\section*{Temperature independence of the near-zone potential of a molecule at a metal}

\subsection*{Statement}

A molecule in an energy level $n$, with its sublevels equally populated, is at a distance $z$ from a plane perfect conductor, in radiation of temperature $T$. Its dipole transitions to the levels $k$ have frequencies $\omega_{kn}=(E_k-E_n)/\hbar$ and strengths $|\mathbf d_{nk}|^2$. Its Casimir--Polder potential is the sum of a Matsubara term and a resonant term,
\begin{equation}
U_n=U_n^{\mathrm M}+U_n^{\mathrm R}.
\end{equation}
In the near zone, $z|\omega_{kn}|/c\ll1$, the contribution of a transition to either term grows linearly with $T$ once $k_BT\gg\hbar|\omega_{kn}|$. The sum nevertheless reduces to the temperature-independent value
\begin{equation}\label{eq:U0}
U_n^{0}=-\sum_k\frac{|\mathbf d_{nk}|^2}{48\pi\varepsilon_0z^3}.
\end{equation}
More precisely, with $x_k=2z\omega_{kn}/c$, for every $z>0$ and $T>0$,
\begin{equation}\label{eq:bound}
\left|\frac{U_n}{U_n^0}-1\right|\le
\frac{\sum_k|\mathbf d_{nk}|^2B_k}{\sum_k|\mathbf d_{nk}|^2},
\qquad
B_k=\frac{|x_k|}{\pi}+\frac{x_k^4}{4}\left(1+\frac{k_BT}{\hbar|\omega_{kn}|}\right).
\end{equation}
Hence $U_n\simeq U_n^0$ when all transitions satisfy
\begin{equation}\label{eq:cond}
|x_k|\ll1,\qquad x_k^4\,\frac{k_BT}{\hbar|\omega_{kn}|}\ll1 .
\end{equation}
At any fixed temperature both conditions are met as $z\to0$. Because of the factor $x_k^4$, the second condition admits thermal photon numbers much larger than one.

\subsection*{Premises and conventions}

SI units are used, and fields vary as $e^{-i\omega t}$.

\begin{enumerate}
\item The molecule is at rest in vacuum at the point $\mathbf r$ and couples to the electric field through $-\mathbf d\cdot\mathbf E(\mathbf r)$. The potential $U_n$ is the $z$-dependent part of the second-order energy shift of level $n$. The molecule is prepared in this level; it is not thermalised with the field.

\item The levels have definite angular momentum and parity, so $\mathbf d$ has no matrix elements within a level. Level $n$, of angular momentum $J$, is coupled to finitely many levels $k$, with $\omega_{kn}\ne0$ of either sign. The shift is averaged over the $2J+1$ sublevels $m$. Rotational invariance makes the averaged dipole tensor isotropic:
\begin{equation}\label{eq:iso}
\frac{1}{2J+1}\sum_{m,m'}\langle nm|d_a|km'\rangle\langle km'|d_b|nm\rangle
=\frac13|\mathbf d_{nk}|^2\delta_{ab}.
\end{equation}
The trace of this relation defines $|\mathbf d_{nk}|^2$.

\item The metal is a perfect conductor filling the half-space below the plane $z=0$. Frequency integrals are defined by multiplying the reflected field by the causal cutoff $(1-i\eta u)^{-4}$, where $u=2z\omega/c$, and letting $\eta\to0^+$ at the end.

\item The field is in thermal equilibrium at $T>0$. The Bose function is used for both signs of the frequency:
\begin{equation}\label{eq:bose}
\bar n(\omega)=\frac{1}{e^{\hbar\omega/k_BT}-1},\qquad
\bar n(-\omega)=-[\bar n(\omega)+1].
\end{equation}
\end{enumerate}

\subsection*{Proof}

\paragraph{1. The reflected field.}
An oscillating dipole $\mathbf p$ produces, at distance $r$ in the direction $\mathbf e$, the field
\begin{equation}
\mathbf E=\frac{e^{iu}}{4\pi\varepsilon_0r^3}
\Big\{u^2\big[\mathbf p-\mathbf e(\mathbf e\cdot\mathbf p)\big]
+(1-iu)\big[3\mathbf e(\mathbf e\cdot\mathbf p)-\mathbf p\big]\Big\},
\qquad u=\frac{\omega r}{c}.
\end{equation}
The tangential field vanishes on the conductor if the reflected field is that of an image dipole $(-p_x,-p_y,p_z)$ at the mirror point. Setting $r=2z$ and taking $\mathbf e$ along the surface normal, the reflected field at the source is $E_a=\sum_b\mathcal G_{ab}p_b$, with the diagonal response tensor
\begin{equation}
\mathcal G_{xx}=\mathcal G_{yy}=\frac{e^{iu}(1-iu-u^2)}{32\pi\varepsilon_0z^3},\qquad
\mathcal G_{zz}=\frac{e^{iu}(1-iu)}{16\pi\varepsilon_0z^3}.
\end{equation}
Its trace is
\begin{equation}\label{eq:trace}
\operatorname{tr}\mathcal G(\omega)=\frac{f(u)}{8\pi\varepsilon_0z^3},\qquad
f(u)=e^{iu}\left(1-iu-\frac{u^2}{2}\right).
\end{equation}
On the imaginary axis $f$ is real:
\begin{equation}
g(y)\equiv f(iy)=e^{-y}\left(1+y+\frac{y^2}{2}\right).
\end{equation}
Differentiation gives $f'(u)=-\tfrac{i}{2}u^2e^{iu}$ and $g'(y)=-\tfrac12y^2e^{-y}$. Since $f(0)=g(0)=1$,
\begin{equation}\label{eq:dev}
1-g(y)=\frac12\int_0^yt^2e^{-t}\,dt,\qquad
\delta(x)\equiv\operatorname{Re}f(x)-1=\frac12\int_0^xt^2\sin t\,dt .
\end{equation}
In particular $0<g(y)\le1$ for $y\ge0$.

\paragraph{2. The second-order shift.}
For a field in thermal equilibrium the fluctuation--dissipation theorem gives
\begin{equation}
\langle E_a(t)E_b(0)\rangle=\frac{\hbar}{\pi}\int_0^\infty d\omega\,
\operatorname{Im}\mathcal G^{\mathrm{tot}}_{ab}(\omega)
\left[(\bar n+1)e^{-i\omega t}+\bar n\,e^{i\omega t}\right],
\end{equation}
where $\mathcal G^{\mathrm{tot}}$ is the sum of the free-space response and $\mathcal G$. The free-space part does not depend on $z$ and drops out of $U_n$. The term with $\bar n+1$ is the spectral weight for emitting a photon, which leads to an intermediate state higher in energy by $\hbar(\omega_{kn}+\omega)$. The term with $\bar n$ is the weight for absorbing one, with energy difference $\hbar(\omega_{kn}-\omega)$. Second-order perturbation theory sums minus each weight divided by its energy difference. With \eqref{eq:iso},
\begin{equation}
U_n=-\sum_k\frac{|\mathbf d_{nk}|^2}{3\pi}\,
\mathrm P\!\int_0^\infty d\omega\,\operatorname{Im}\operatorname{tr}\mathcal G(\omega)
\left[\frac{\bar n(\omega)+1}{\omega_{kn}+\omega}+\frac{\bar n(\omega)}{\omega_{kn}-\omega}\right],
\end{equation}
where P denotes the principal value. Introduce the scaled temperature $\tau$ and write the Bose function in the variable $u$:
\begin{equation}
\tau=\frac{4\pi zk_BT}{\hbar c},\qquad
N(u)=\frac{1}{e^{2\pi u/\tau}-1}=\bar n(\omega).
\end{equation}
Inserting \eqref{eq:trace} then gives
\begin{equation}\label{eq:UPhi}
U_n=-\sum_k\frac{|\mathbf d_{nk}|^2}{48\pi\varepsilon_0z^3}\,\Phi(x_k),
\end{equation}
\begin{equation}\label{eq:Phi}
\Phi(x)=\frac2\pi\,\mathrm P\!\int_0^\infty du\,\operatorname{Im}f(u)
\left[\frac{N(u)+1}{x+u}+\frac{N(u)}{x-u}\right].
\end{equation}
It remains to study one transition, for which $x=x_k$ and $\tau/(\pi x)=2k_BT/\hbar\omega_{kn}$.

\paragraph{3. Matsubara and resonant terms.}
For real $u$ one has $f(-u)=f(u)^*$, with or without the cutoff, so $\operatorname{Im}f$ is odd. By \eqref{eq:bose}, the substitution $u\to-u$ turns the first term of \eqref{eq:Phi} into the continuation of the second to negative $u$:
\begin{equation}
\Phi(x)=\frac2\pi\operatorname{Im}\,\mathrm P\!\int_{-\infty}^{\infty}\frac{f(u)N(u)}{x-u}\,du .
\end{equation}
The principal value is now taken at $u=0$ as well as at $u=x$; the pole term at $u=0$ is real and adds nothing to the imaginary part.

Close the contour in the upper half-plane, where $f$ and the cutoff are analytic. The function $N$ has simple poles at $u=ij\tau$, $j$ an integer, with residue $\tau/2\pi$. On large semicircles passing midway between these poles $N$ is bounded, and the integrand with the cutoff falls at least as $|u|^{-3}$, so the arcs contribute nothing in the limit. The poles with $j\ge1$ count with $2\pi i$ times their residues, and the poles on the real axis with $\pi i$. On the imaginary axis the cutoff is at most one and $g$ decays exponentially, so $\eta\to0$ may be taken term by term. The result is
\begin{equation}
\mathrm P\!\int_{-\infty}^{\infty}\frac{f(u)N(u)}{x-u}\,du
=i\tau\,{\sum_{j\ge0}}'\frac{g(j\tau)}{x-ij\tau}-i\pi N(x)f(x),
\end{equation}
where the prime gives the term $j=0$ half weight. Taking the imaginary part, $\Phi=M+R$ with
\begin{equation}\label{eq:MR}
M=\frac{2\tau}{\pi}\,{\sum_{j\ge0}}'\frac{x\,g(j\tau)}{x^2+j^2\tau^2},\qquad
R=-2N(x)\operatorname{Re}f(x).
\end{equation}
Replacing $\Phi$ in \eqref{eq:UPhi} by $M$ or by $R$ defines $U_n^{\mathrm M}$ or $U_n^{\mathrm R}$. In terms of the Matsubara frequencies $\xi_j=2\pi jk_BT/\hbar$ and the polarisability $\alpha_n$, the first is
\begin{equation}
U_n^{\mathrm M}=-k_BT\,{\sum_{j\ge0}}'\alpha_n(i\xi_j)\operatorname{tr}\mathcal G(i\xi_j),\qquad
\alpha_n(i\xi)=\frac{2}{3\hbar}\sum_k\frac{\omega_{kn}|\mathbf d_{nk}|^2}{\omega_{kn}^2+\xi^2}.
\end{equation}
The resonant term is proportional to $\bar n(\omega_{kn})$ for an upward transition and to $-[\bar n(|\omega_{kn}|)+1]$ for a downward one.

\paragraph{4. Linear growth of each term.}
The term $j=0$ of $M$ equals $\tau/(\pi x)$. Since $g\le1$ and $\sum_{j\ge1}j^{-2}=\pi^2/6$, the remaining terms add up to at most $\pi|x|/(3\tau)=\hbar|\omega_{kn}|/(6k_BT)$ in magnitude. In $R$, expand $2N(x)=\coth(\pi x/\tau)-1$ for small $\pi x/\tau$. For $k_BT\gg\hbar|\omega_{kn}|$ this gives
\begin{equation}\label{eq:high}
\begin{aligned}
M&=\frac{2k_BT}{\hbar\omega_{kn}}+O\!\left(\frac{\hbar\omega_{kn}}{k_BT}\right),\\
R&=-\left(\frac{2k_BT}{\hbar\omega_{kn}}-1\right)[1+\delta(x)]+O\!\left(\frac{\hbar\omega_{kn}}{k_BT}\right).
\end{aligned}
\end{equation}
Both terms are linear in $T$, and their slopes are opposite up to the factor $1+\delta$.

\paragraph{5. The cancellation.}
The partial-fraction expansion of the hyperbolic cotangent reads
\begin{equation}
\frac{2\tau}{\pi}\,{\sum_{j\ge0}}'\frac{x}{x^2+j^2\tau^2}=\coth\frac{\pi x}{\tau}=2N(x)+1 .
\end{equation}
Writing $g=1-(1-g)$ in \eqref{eq:MR} therefore gives, at every temperature and for either sign of $x$,
\begin{equation}
M=2N(x)+1-\Delta,\qquad
\Delta=\frac{2\tau x}{\pi}\sum_{j\ge1}\frac{1-g(j\tau)}{x^2+j^2\tau^2}.
\end{equation}
The resonant term is $R=-2N(x)-2N(x)\delta(x)$. The terms $\pm2N(x)$ cancel in the sum, leaving
\begin{equation}\label{eq:cancel}
\Phi=1-\Delta-2N(x)\,\delta(x).
\end{equation}
The leading 1, inserted in \eqref{eq:UPhi}, is the potential \eqref{eq:U0}.

\paragraph{6. Bounds on the remainders.}
Substituting $t=sy$ in the first integral of \eqref{eq:dev} gives
\begin{equation}
\frac{1-g(y)}{y^2}=\frac y2\int_0^1s^2e^{-sy}\,ds .
\end{equation}
Dropping $x^2$ from the denominators of $\Delta$ increases its magnitude. All terms of the sum are positive, so sum and integral may be interchanged. With $\sum_{j\ge1}je^{-ja}=1/[4\sinh^2(a/2)]$ and $\sinh v\ge v$ for $v\ge0$,
\begin{equation}\label{eq:Dbound}
|\Delta|\le\frac{2|x|\tau}{\pi}\sum_{j\ge1}\frac{1-g(j\tau)}{(j\tau)^2}
=\frac{|x|}{\pi}\int_0^1\left[\frac{s\tau/2}{\sinh(s\tau/2)}\right]^2ds
\le\frac{|x|}{\pi}.
\end{equation}
The last bound is independent of temperature.

In the second integral of \eqref{eq:dev}, $|\sin t|\le|t|$ gives $|\delta|\le x^4/8$. The inequality $e^a-1\ge a$, together with \eqref{eq:bose}, gives $|N(x)|\le1+k_BT/\hbar|\omega_{kn}|$ for both signs of $x$. Thus
\begin{equation}\label{eq:Rbound}
|2N(x)\delta(x)|\le\frac{x^4}{4}\left(1+\frac{k_BT}{\hbar|\omega_{kn}|}\right).
\end{equation}
Equations \eqref{eq:cancel}, \eqref{eq:Dbound} and \eqref{eq:Rbound} give $|\Phi(x_k)-1|\le B_k$. The weights $|\mathbf d_{nk}|^2$ in \eqref{eq:UPhi} are positive, so \eqref{eq:bound} follows. This completes the proof.

The second condition in \eqref{eq:cond} cannot be omitted. Adding the two lines of \eqref{eq:high} leaves in $\Phi$ the term $-2\delta\,k_BT/\hbar\omega_{kn}$, where $\delta=x^4/8+O(x^6)$. At fixed $z$ a linear temperature dependence therefore survives, with a slope smaller than that of either term alone by the factor $x^4/8$ to leading order.

\subsection*{Numerical illustration}

An OH molecule near a gold chip is represented by the following model. The chip surface is taken as the perfect conductor of premise 3. The molecule is in a level with two upward transitions, of assumed frequencies $\omega_1/2\pi=2$~GHz and $\omega_2/2\pi=2.5$~THz and assumed dipole moments $|\mathbf d_1|=1$~D and $|\mathbf d_2|=1$~D. The results are those of this model.

At $z=1000$~nm the retardation parameters are $x_1=8.38 \times 10^{-5}$ and $x_2=0.105$, and \eqref{eq:U0} gives
\begin{equation}
\frac{U_n^0}{2\pi\hbar}=-25.15\ \mathrm{Hz}.
\end{equation}
The table lists the two terms computed from \eqref{eq:UPhi} and \eqref{eq:MR}, with no near-zone expansion. Energies are divided by $2\pi\hbar$. The last two columns are the left and right sides of \eqref{eq:bound}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$T$ (K) & $\bar n(\omega_1)$ & $U_n^{\mathrm M}$ (Hz) & $U_n^{\mathrm R}$ (Hz) & $U_n$ (Hz) & deviation (\%) & bound (\%)\\
\hline
$20$ & $208$ & $-5253.30$ & $5228.57$ & $-24.74$ & $1.66$ & $1.67$\\
$100$ & $1041$ & $-26228.36$ & $26203.62$ & $-24.74$ & $1.65$ & $1.67$\\
$300$ & $3125$ & $-78679.39$ & $78654.63$ & $-24.76$ & $1.55$ & $1.67$\\
$600$ & $6250$ & $-157357.99$ & $157333.16$ & $-24.83$ & $1.30$ & $1.68$\\
\hline
\end{tabular}
\end{center}

Between $20$~K and $600$~K the attractive Matsubara term grows by a factor of $30.0$ and the repulsive resonant term by a factor of $30.1$, while their sum changes by $0.37$\,\%. At each of the four temperatures the deviation from $U_n^0$ lies within the bound \eqref{eq:bound}.

The cancellation of step 5 is seen in the figure, which shows the magnitudes of the two terms and of their sum against temperature for this model at $z=1000$~nm. Well below $\hbar\omega_1/k_B=0.096$~K the resonant term dies out and the Matsubara term alone gives the potential; well above it both grow linearly with $T$, with opposite signs, and their curves merge. The sum stays close to $U_n^0/2\pi\hbar=-25.15$~Hz throughout, even where each term is thousands of times larger.

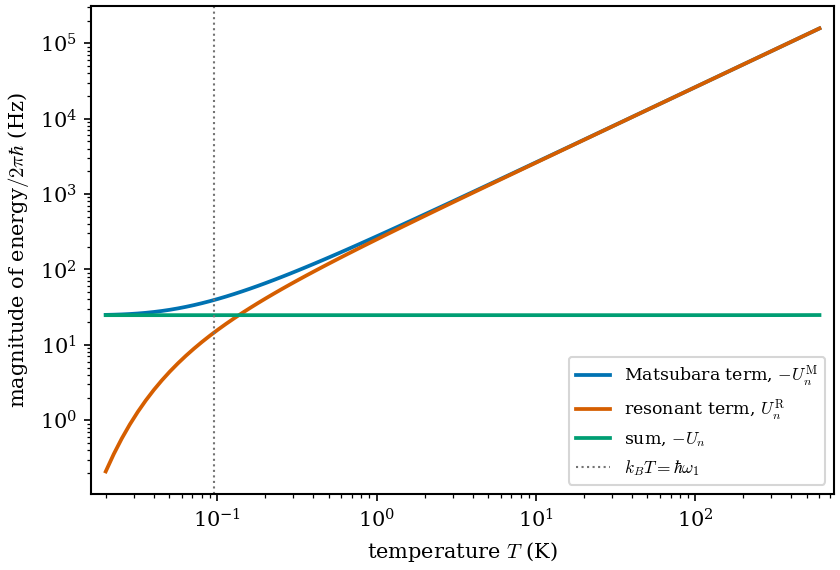

